# The BKT temperature and the stiffness jump of a superconducting film

## Bare and renormalised stiffness

**Student:** The claim is that a superconducting film loses its phase stiffness $J$ in a jump at the Berezinskii–Kosterlitz–Thouless (BKT) temperature, where $k_BT_{\rm BKT}=\pi J/2$. But $J$ depends on temperature, and a quantity that jumps has two values. Which $J$ is meant?

**Lecturer:** Consider a uniform film of thickness $d$ in thermal equilibrium, in nonmagnetic surroundings and with no applied field. The phase $\theta$ of its order parameter is a classical field, constant across the thickness. The amplitude is constant outside vortex cores of radius $\xi$. In SI units, with Cooper-pair charge $-2e$ and flux quantum $\Phi_0=\pi\hbar/e$, the stiffness is the energy $J$ in

$$F=\frac J2\int\Big(\nabla\theta+\frac{2\pi}{\Phi_0}\mathbf A\Big)^2\mathrm d^2r ,\tag{1}$$

where $\mathbf A$ is the vector potential. The current per unit width is $\mathbf j=-\delta F/\delta\mathbf A=-(2\pi J/\Phi_0)(\nabla\theta+2\pi\mathbf A/\Phi_0)$. For uniform $\theta$ this is London's relation $\mathbf j=-(d/\mu_0\lambda^2)\mathbf A$, with a penetration depth $\lambda\gg d$. Comparing the coefficients,

$$J=\frac{\Phi_0^2\,d}{4\pi^2\mu_0\lambda^2}=\frac{\hbar^2d}{4e^2\mu_0\lambda^2}.\tag{2}$$

We distinguish two stiffnesses. The bare one, $J_0(T)$, is that of the film without vortices; we take it to fall continuously to zero at the mean-field temperature $T_{c0}$. The renormalised one, $J_R(T)$, includes thermally excited vortices: a small phase gradient $v$ imposed on a large film costs a free energy $J_Rv^2/2$ per unit area. The claim concerns $J_R$ as the transition is approached from below.

**Student:** Equation (1) contains $\mathbf A$. The current of a vortex makes a magnetic field, and that field acts back on the current. You cannot just drop it.

**Lecturer:** We can find the condition for dropping it. By Ampère's law, a divergence-free sheet current of wave number $q$ produces $\mathbf A_q=\mu_0\mathbf j_q/2q$ in the plane of the film. Let $\mathbf j_q^{(0)}$ be the current computed with $\mathbf A=0$. Then $\mathbf j_q=\mathbf j_q^{(0)}-(d/2\lambda^2q)\,\mathbf j_q$, so

$$\mathbf j_q=\frac{\mathbf j_q^{(0)}}{1+1/(q\Lambda)},\qquad \Lambda=\frac{2\lambda^2}{d}.\tag{3}$$

For a film of size $L$ much smaller than the Pearl length $\Lambda$, we have $q\Lambda\gg1$ at all relevant wave numbers. We therefore set $\mathbf A=0$, and a "large film" means $L/\xi\to\infty$ in that model.

A vortex is a point around which $\theta$ changes by $2\pi\sigma$, and we keep the windings $\sigma=\pm1$. Each core costs an energy $E_c$ and has one state per area $\xi^2$. We abbreviate

$$K=\frac{J}{k_BT},\qquad y_0=\exp\Big(-\frac{E_c}{k_BT}\Big).$$

## First route: the free energy of one vortex

**Lecturer:** Put one vortex at the centre of a disc of radius $L$. At distance $r$ the phase gradient is $1/r$, so Eq. (1) gives

$$\frac J2\int_\xi^L\frac{2\pi r\,\mathrm dr}{r^2}=\pi J\ln\frac L\xi .$$

The number of positions for the core is proportional to $(L/\xi)^2$, which gives an entropy $2k_B\ln(L/\xi)$ plus a constant. Energy and entropy grow with the same logarithm.

**Student:** You computed the energy at the centre and then counted all the other positions as if they cost the same. A vortex nearer the edge should be cheaper.

**Lecturer:** It is cheaper, so we compute the sum over positions. Minimising Eq. (1) makes $\nabla\theta$ divergence-free, and we can write $\nabla\theta=\hat{\mathbf z}\times\nabla\chi$, with $\hat{\mathbf z}$ normal to the film. The winding makes the core a point source of strength $2\pi\sigma$ in $\nabla^2\chi$. No current crosses the edge, so $\chi$ is constant there, and we choose zero. With a complex coordinate $w$ in the plane and a positive vortex at the real position $w=s$, the solution is

$$\chi=\ln\left|\frac{L(w-s)}{L^2-sw}\right| .$$

It vanishes on $|w|=L$, because there $|L^2-sw|=L|w-s|$. On the rim of the core, for $\xi\ll L-s$, it equals $\ln[L\xi/(L^2-s^2)]$. Green's theorem turns $(J/2)\int|\nabla\chi|^2\mathrm d^2r$ into $-\pi J$ times that rim value. With the core energy added,

$$E(s)=\pi J\ln\frac{L^2-s^2}{L\xi}+E_c .\tag{4}$$

Now sum the Boltzmann factor over both signs and over the interior positions $s<L/2$. Relative to the vortex-free state, the weight is

$$\frac{Z_1}{Z_0}=2\int_0^{L/2}\frac{2\pi s\,\mathrm ds}{\xi^2}\exp\Big(-\frac{E(s)}{k_BT}\Big)=2y_0B\Big(\frac L\xi\Big)^{2-\pi K},\tag{5}$$

where the substitution $u=s/L$ gives $B=2\pi\int_0^{1/2}u(1-u^2)^{-\pi K}\mathrm du$. The dependence of the energy on position has gone into $B$, which does not contain $L$. The free energy of the vortex is

$$\Delta F=-k_BT\ln\frac{Z_1}{Z_0}=(\pi J-2k_BT)\ln\frac L\xi-k_BT\ln(2y_0B).\tag{6}$$

**Student:** Stopping at $L/2$ is arbitrary, and so is one state per area $\xi^2$.

**Lecturer:** Any other fixed fraction of $L$ below one changes $B$, and another cell area multiplies $Z_1$ by a constant. Both alter the last term of Eq. (6), as does $E_c$. For $L/\xi\to\infty$ the first term decides the sign. If $\pi J>2k_BT$, the weight of an isolated vortex in the interior tends to zero. If $\pi J<2k_BT$, it grows without bound, and a state free of isolated vortices cannot be the equilibrium state.

**Student:** You still have not said which $J$ this is. Your vortex is alone, but the film may also hold vortices bound closely to antivortices.

**Lecturer:** Suppose the film is in an ordered state, meaning that it has $J_R>0$ and no isolated vortices. Assume that beyond some length $a$, independent of $L$, it obeys Eq. (1) with $J_R$. Repeat the calculation with $a$ in place of $\xi$, absorbing everything inside $a$ into the core energy. The coefficient of $\ln L$ becomes $\pi J_R-2k_BT$. The ordered state is thus consistent with its own definition provided

$$J_R\ge\frac2\pi k_BT .$$

Stiffnesses between zero and $2k_BT/\pi$ are excluded, so $J_R$ cannot go continuously to zero at a nonzero temperature. Add the premise that the ordered state survives until it reaches this bound. Then, by Eq. (2),

$$k_BT_{\rm BKT}=\frac\pi2J_R(T_{\rm BKT}^-)=\frac{\Phi_0^2\,d}{8\pi\mu_0\lambda^2(T_{\rm BKT}^-)},\tag{7}$$

where $\lambda$ is the penetration depth belonging to $J_R$, and the minus sign denotes the limit from below.

## Second route: screening by vortex pairs

**Student:** That last premise puts the equality in by hand. You proved a lower bound on the jump, and the film might give way while its stiffness is still above the bound.

**Lecturer:** The second route calculates $J_R$ and needs no such premise. Take a large film with periodic boundaries and zero total winding. From now on a "pair" is a vortex and an antivortex, at positions $\mathbf r_+$ and $\mathbf r_-$ a distance $r$ apart. At a point $\mathbf p$, for distances small compared with the film,

$$\chi=\ln|\mathbf p-\mathbf r_+|-\ln|\mathbf p-\mathbf r_-| .$$

On the two core rims $\chi=\mp\ln(r/\xi)$, and Green's theorem gives $\pi J\ln(r/\xi)$ from each. The pair energy is

$$U(r)=2\pi J\ln\frac r\xi+2E_c .\tag{8}$$

This holds for $r\gg\xi$, and we define the model by using it down to $r=\xi$. The size of the film has dropped out, so pairs are present at any $T>0$. Assume that they are dilute and form an ideal gas. The positive core has $1/\xi^2$ states per unit area, and the negative core has $2\pi r\,\mathrm dr/\xi^2$ states in a ring around it. The number of pairs per unit area with sizes in $\mathrm dr$ is therefore

$$\mathrm dn=\frac{2\pi r\,\mathrm dr}{\xi^4}\exp\Big(-\frac{U(r)}{k_BT}\Big).\tag{9}$$

**Student:** A pair has no net winding. Why should it affect the stiffness at long distances?

**Lecturer:** Because its energy in an imposed gradient depends on its orientation. Write $\theta=\mathbf v\cdot\mathbf p+\theta_p$, where the phase $\theta_p$ of the pair is periodic, with a step of $2\pi$ across the segment joining the cores. Equation (1) contains the cross term $J\,\mathbf v\cdot\int\nabla\theta_p\,\mathrm d^2p$, in which the gradient excludes the step.

Do this integral along lines parallel to $\mathbf v$. A line that crosses the segment collects $\pm2\pi$, and a line that misses it collects zero. If the segment makes an angle $\varphi$ with $\mathbf v$, the lines that cross it fill a band of width $r|\sin\varphi|$. With a suitable sense for $\varphi$, the cross term is $2\pi Jvr\sin\varphi$. Averaging its Boltzmann factor over directions gives

$$\big\langle\exp(-2\pi Kvr\sin\varphi)\big\rangle=1+\pi^2K^2v^2r^2+O(v^4).$$

An ideal gas whose particle number is free to adjust contributes $-k_BT\,\mathrm dn$ to the free energy per unit area. The imposed gradient changes this contribution by $-k_BT\pi^2K^2v^2r^2\,\mathrm dn$. Equating that to $v^2\,\mathrm dJ/2$, we obtain

$$\mathrm dK=-2\pi^2K^2r^2\,\mathrm dn .\tag{10}$$

Pairs reduce the stiffness, and each contributes in proportion to the square of its size.

**Student:** Then I insert Eqs. (8) and (9) with the bare value $K_0=J_0/k_BT$, and get

$$K_R-K_0=-4\pi^3K_0^2y_0^2\int_\xi^\infty\Big(\frac r\xi\Big)^{3-2\pi K_0}\frac{\mathrm dr}{\xi}.$$

For $\pi K_0>2$ the integral is $1/(2\pi K_0-4)$. It diverges at $\pi K_0=2$ however small $y_0$ is, so your expansion breaks down just where you need it.

**Lecturer:** The divergence comes from large pairs, and we have treated them as if the smaller ones were absent. Include the pairs in order of size. Set $l=\ln(r/\xi)$, and let $J(l)$ be the stiffness with all pairs smaller than $r$ included. Our premise is that the smaller pairs act on a pair of size $r$ through this stiffness. The attraction between its members is then $2\pi J(l)/r$, and Eq. (8) becomes

$$U=2E_c+2\pi\int_0^lJ(l')\,\mathrm dl' .$$

Define $y(l)$ by $y^2=(r/\xi)^4\exp(-U/k_BT)$, so that $y(0)=y_0$. Equation (9) then reads $r^2\,\mathrm dn=2\pi y^2\,\mathrm dl$. Thus $2\pi y^2$ counts the pairs per unit $l$ in an area $r^2$, and "dilute" means $2\pi y^2\ll1$. Substituting in Eq. (10), and differentiating the definition of $y$, we get

$$\frac{\mathrm dK}{\mathrm dl}=-4\pi^3K^2y^2,\qquad\frac{\mathrm dy}{\mathrm dl}=(2-\pi K)\,y .\tag{11}$$

These are the renormalisation-group equations. They start from $K_0$ and $y_0$, and $J_R=k_BT\,K(l\to\infty)$.

**Student:** The starting values depend on the film. I would expect the end value to depend on it too.

**Lecturer:** Below the transition it does. Put $x=2/(\pi K)$, with starting value $x_0$. The equations become

$$\frac{\mathrm dx}{\mathrm dl}=8\pi^2y^2,\qquad\frac{\mathrm dy}{\mathrm dl}=2\Big(1-\frac1x\Big)y .$$

Dividing one by the other gives $\mathrm d(2\pi^2y^2)/\mathrm dx=1-1/x$, which integrates to

$$2\pi^2y^2=g(x)+C,\qquad g(x)=x-1-\ln x .\tag{12}$$

The constant is $C=2\pi^2y_0^2-g(x_0)$. The function $g$ falls to its minimum, $g(1)=0$, and then rises. Meanwhile $x$ increases at the rate $4[g(x)+C]$ for as long as that rate is positive. There are three cases.

1. If $x_0<1$ and $C<0$, then $x$ approaches the root $x_R<1$ of $g(x_R)=-C$, and $y\to0$. Large pairs die out, and $J_R=2k_BT/(\pi x_R)$ exceeds $2k_BT/\pi$.
2. If $x_0<1$ and $C=0$, the root is $x_R=1$, and again $y\to0$.
3. If $C>0$ or $x_0\ge1$, no root lies ahead. The flow runs to $x>1$, where $y$ grows and large pairs proliferate.

In the first two cases $y$ decreases along the whole flow, so a gas that is dilute at the core scale remains dilute at every scale.

Now warm a film that starts in the first case, with $J_0$ and $y_0$ continuous in $T$. Since $J_0$ vanishes at $T_{c0}$, the value $x_0=1$ is reached below $T_{c0}$, and there $C=2\pi^2y_0^2>0$. So $C$ passes through zero while $x_0$ is still below one. This crossing ends the ordered state and defines $T_{\rm BKT}$. It is the second case, so $x_R=1$:

$$\frac{J_R(T_{\rm BKT}^-)}{k_BT_{\rm BKT}}=\frac2\pi .\tag{13}$$

That is Eq. (7), with the equality now derived. The ratio contains neither $J_0$ nor $E_c$ nor $\xi$, and this is the sense in which it is universal.

Near its minimum $g\simeq(1-x)^2/2$, so just below the transition $\pi J_R/2k_BT\simeq1+\sqrt{-2C}$. If $C$ crosses zero linearly in $T$, the stiffness approaches its limit as $\sqrt{T_{\rm BKT}-T}$.

**Student:** A jump needs the value on the other side as well. In your third case $y$ grows until the gas is no longer dilute, so Eq. (11) cannot show that $J_R=0$.

**Lecturer:** That side needs a further premise. We take the growth of $y$ to leave a nonzero density $n_f$ of unbound vortices, half of each sign, and treat them in linearised mean-field theory. Let $J$ be the stiffness left by the pairs that remain bound. By Eq. (8), two vortices interact through $-2\pi J\sigma\sigma'\ln r$, whose Fourier transform is $4\pi^2J\sigma\sigma'/q^2$.

Insert a positive test vortex, and let $W$ be the resulting potential energy of another positive vortex. The linearised Boltzmann factors give an induced winding density $-n_fW/k_BT$. Hence

$$q^2W_q=4\pi^2J\Big(1-\frac{n_fW_q}{k_BT}\Big).$$

The stiffness at wave number $q$ is the coefficient of the interaction, $J(q)=q^2W_q/4\pi^2$. Solving for it,

$$J(q)=\frac{Jq^2}{q^2+\kappa^2},\qquad\kappa^2=\frac{4\pi^2Jn_f}{k_BT}.\tag{14}$$

For any $n_f>0$ this vanishes as $q\to0$. The stiffness therefore jumps from $2k_BT_{\rm BKT}/\pi$ to zero. In terms of the Pearl length, Eq. (7) says that just below the jump $\Lambda T_{\rm BKT}=\Phi_0^2/(4\pi\mu_0k_B)$, which is 1.96 cm K.

## The transition temperature of a dirty film

**Student:** Equation (13) fixes a ratio. It does not tell me the temperature until I know the stiffness.

**Lecturer:** For that, assume a weak-coupling BCS superconductor in the dirty limit, with a mean free path much shorter than the clean coherence length. Let $R_\square$ be its normal sheet resistance and $\Delta(T)$ its gap. The Mattis–Bardeen result for the superfluid response is $d/(\mu_0\lambda_0^2)=(\pi\Delta/\hbar R_\square)\tanh(\Delta/2k_BT)$, where $\lambda_0$ is the bare penetration depth. With $\rho=e^2R_\square/\hbar$ and $\delta=\Delta/k_BT$, Eq. (2) gives

$$J_0=\frac{\pi\Delta}{4\rho}\tanh\frac\delta2,\qquad x_0=\frac{8\rho}{\pi^2\delta\tanh(\delta/2)} .\tag{15}$$

The BCS gap equation ties $\delta$ to the temperature:

$$\ln\frac{T_{c0}}T=2\sum_{m=0}^\infty\left[\frac1{2m+1}-\frac1{\sqrt{(2m+1)^2+\delta^2/\pi^2}}\right].\tag{16}$$

Near $T_{c0}$ we expand to first order in $\delta^2$. Since $\sum_m(2m+1)^{-3}=7\zeta(3)/8$, with $\zeta$ the Riemann zeta function, the right side is $7\zeta(3)\delta^2/8\pi^2$. To the same order the left side is $(T_{c0}-T)/T$, and $\delta\tanh(\delta/2)\simeq\delta^2/2$. Therefore

$$x_0\simeq b\rho\,\frac{T}{T_{c0}-T},\qquad b=\frac{14\zeta(3)}{\pi^4}.$$

The transition occurs when $x_0$ reaches the value $x_c<1$ at which $C=0$, that is, $g(x_c)=2\pi^2y_0^2$. Solving for the temperature,

$$\frac{T_{\rm BKT}}{T_{c0}}\simeq\frac1{1+(b/x_c)\,e^2R_\square/\hbar},\tag{17}$$

valid for $b\rho/x_c\ll1$. The constant $b$ equals 0.173. For $y_0\to0$ we have $x_c\to1$, and the coefficient of $e^2R_\square/\hbar$ is $b$ itself. That is also what follows from putting $J_0$ in place of $J_R$ in Eq. (7).

**Student:** So the core energy, which dropped out of the jump, is back in the temperature. How much does it matter?

**Lecturer:** Take a model of a disordered nitride film on an oxidised silicon wafer. Its assumed parameters are a thickness of 5 nm, a sheet resistance of 1000 Ω, a mean-field temperature of 2 K and a core radius of 40 nm near the transition. The results will be those of this model. Here $\rho$ is 0.243.

Assume also that $E_c=cJ_0$, with $c$ equal to 3 or 5. Then $y_0=\exp(-2c/\pi x_0)$, and $x_c$ solves

$$g(x_c)=2\pi^2\exp\Big(-\frac{4c}{\pi x_c}\Big).$$

Between zero and one the left side falls and the right side rises, so the root is unique. We can insert it in Eq. (17). We can also avoid the expansion, by solving Eq. (15) for $\delta$ at $x_0=x_c$ and reading the temperature from Eq. (16).

| $c$ | $x_c$ | $2\pi y_0^2$ | $J_0/k_BT_{\rm BKT}$ | $T_{\rm BKT}$ from Eq. (17), K | $T_{\rm BKT}$ from Eqs. (15) and (16), K |
|---|---|---|---|---|---|
| 3 | 0.674 | 0.022 | 0.944 | 1.883 | 1.878 |
| 5 | 0.855 | 0.0037 | 0.744 | 1.906 | 1.904 |
| $\infty$ | 1 | 0 | 0.637 | 1.919 | 1.917 |

The two temperature columns agree to within one percent, and $2\pi y_0^2$ is below a tenth in each row. Cheaper cores lower the transition temperature and raise the bare ratio $J_0/k_BT$ at the transition. The renormalised ratio is $2/\pi$ in all three rows.

The ratio $J/k_BT$, bare and renormalised, is plotted against $1-T/T_{\rm BKT}$ for the film of 1000 Ω, using Eq. (12) with the form of $x_0$ near $T_{c0}$ and, for each core energy, its own $T_{\rm BKT}$ from Eq. (17). As the transition is approached, towards the left, the bare ratio levels off at 0.944 for $c$ equal to 3 and at 0.744 for $c$ equal to 5. The renormalised ratio lies below the bare one and falls to the same limit $2/\pi$ for both core energies.

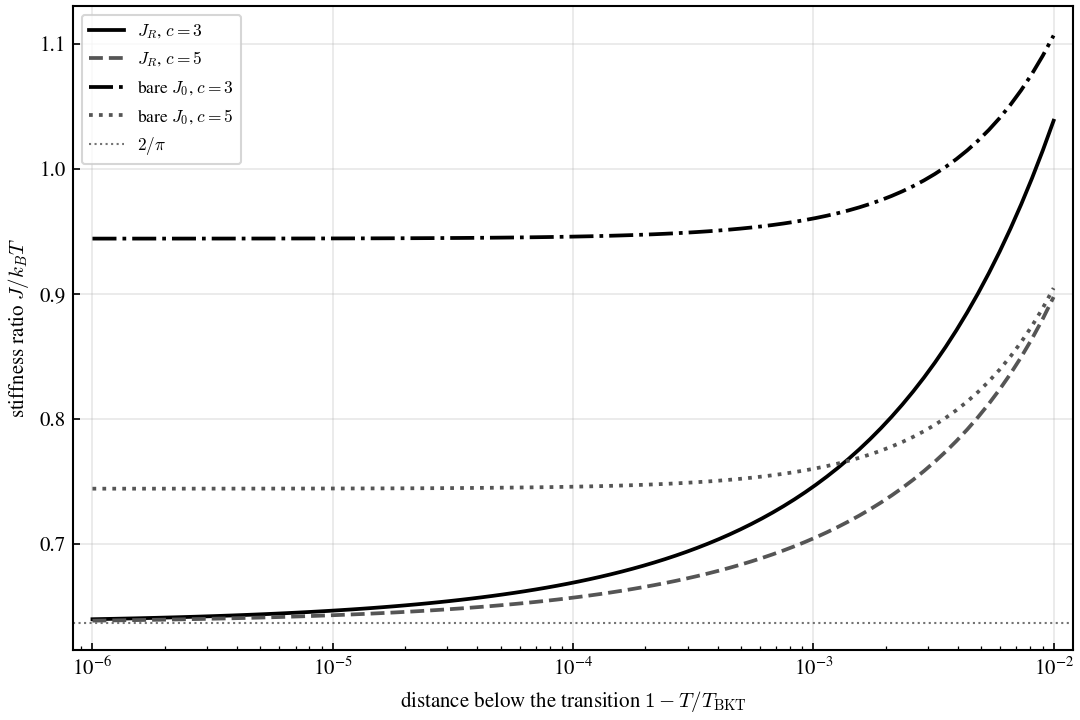

**Student:** You took $l\to\infty$, yet Eq. (3) requires the film to be smaller than $\Lambda$. Is there room for both?

**Lecturer:** For the first row, with the temperature in the last column, Eq. (7) gives a penetration depth of 5.11 µm and a Pearl length of 10.4 mm. The bare Pearl length is smaller by the factor $x_c$ and equals 7.04 mm. On the critical trajectory $\mathrm dx/\mathrm dl=4g(x)$, so a given $x$ is reached at the scale

$$\ln\frac r\xi=\int_{x_c}^{x}\frac{\mathrm dx'}{4g(x')} .\tag{18}$$

The stiffness comes within 5 percent of $2k_BT/\pi$ at a scale of 0.16 mm, less than a tenth of the bare Pearl length. There is room for that accuracy. The integral diverges as $x\to1$, with $1-x\simeq1/(2l)$ at large $l$, so the approach is logarithmically slow. If the flow is stopped at $r=L$, its end value depends continuously on temperature. The discontinuity belongs to the limit $L/\xi\to\infty$.

## What each route assumes

**Student:** The 2 in $2-\pi K$ counts positions in Eq. (11), just as it does in Eq. (5). Are the two derivations independent?

**Lecturer:** They share a model, and neither uses the conclusion of the other. The first compares the weights of two states of a finite disc, one of them with a net winding. The second calculates the response of a film with no net winding to an imposed gradient.

The shared premises are a uniform film in equilibrium, a classical phase that is constant across the thickness, the quadratic energy of Eq. (1), and vortices of unit winding with a finite core energy. There is no applied field, and the lengths satisfy $d\ll\lambda$ and $\xi\ll L\ll\Lambda$.

**Student:** And what does the first route add?

**Lecturer:** It assumes that an ordered film is described beyond some fixed length by Eq. (1) with $J_R$. It needs no assumption that the pairs below that length are dilute, because it does not calculate $J_R$. Its result is the bound $J_R\ge2k_BT/\pi$. To obtain the equality in Eq. (7), it further assumes that the ordered state lasts until the bound is reached. To obtain a temperature, it needs $J_R(T)$ as an input.

**Student:** So the second route replaces the assumed equality with assumptions about the pairs.

**Lecturer:** Yes. It assumes that pairs are dilute at the core scale, that the logarithmic energy holds down to $r=\xi$, that smaller pairs act on larger ones through a scale-dependent stiffness, and that $J_0$ and $y_0$ vary continuously with temperature. From these it derives the equality, the square-root approach to it when $C$ crosses zero linearly, and the shift of $T_{\rm BKT}$ with core energy. The value zero above the transition rests on the additional mean-field treatment of unbound vortices in Eq. (14).

The dirty-limit BCS stiffness enters neither derivation of the jump. It is needed for Eq. (17), which also requires $T_{\rm BKT}$ close to $T_{c0}$, and which takes the form $T_{\rm BKT}/T_{c0}\simeq1/(1+b\,e^2R_\square/\hbar)$ when the cores are costly enough that $x_c\simeq1$.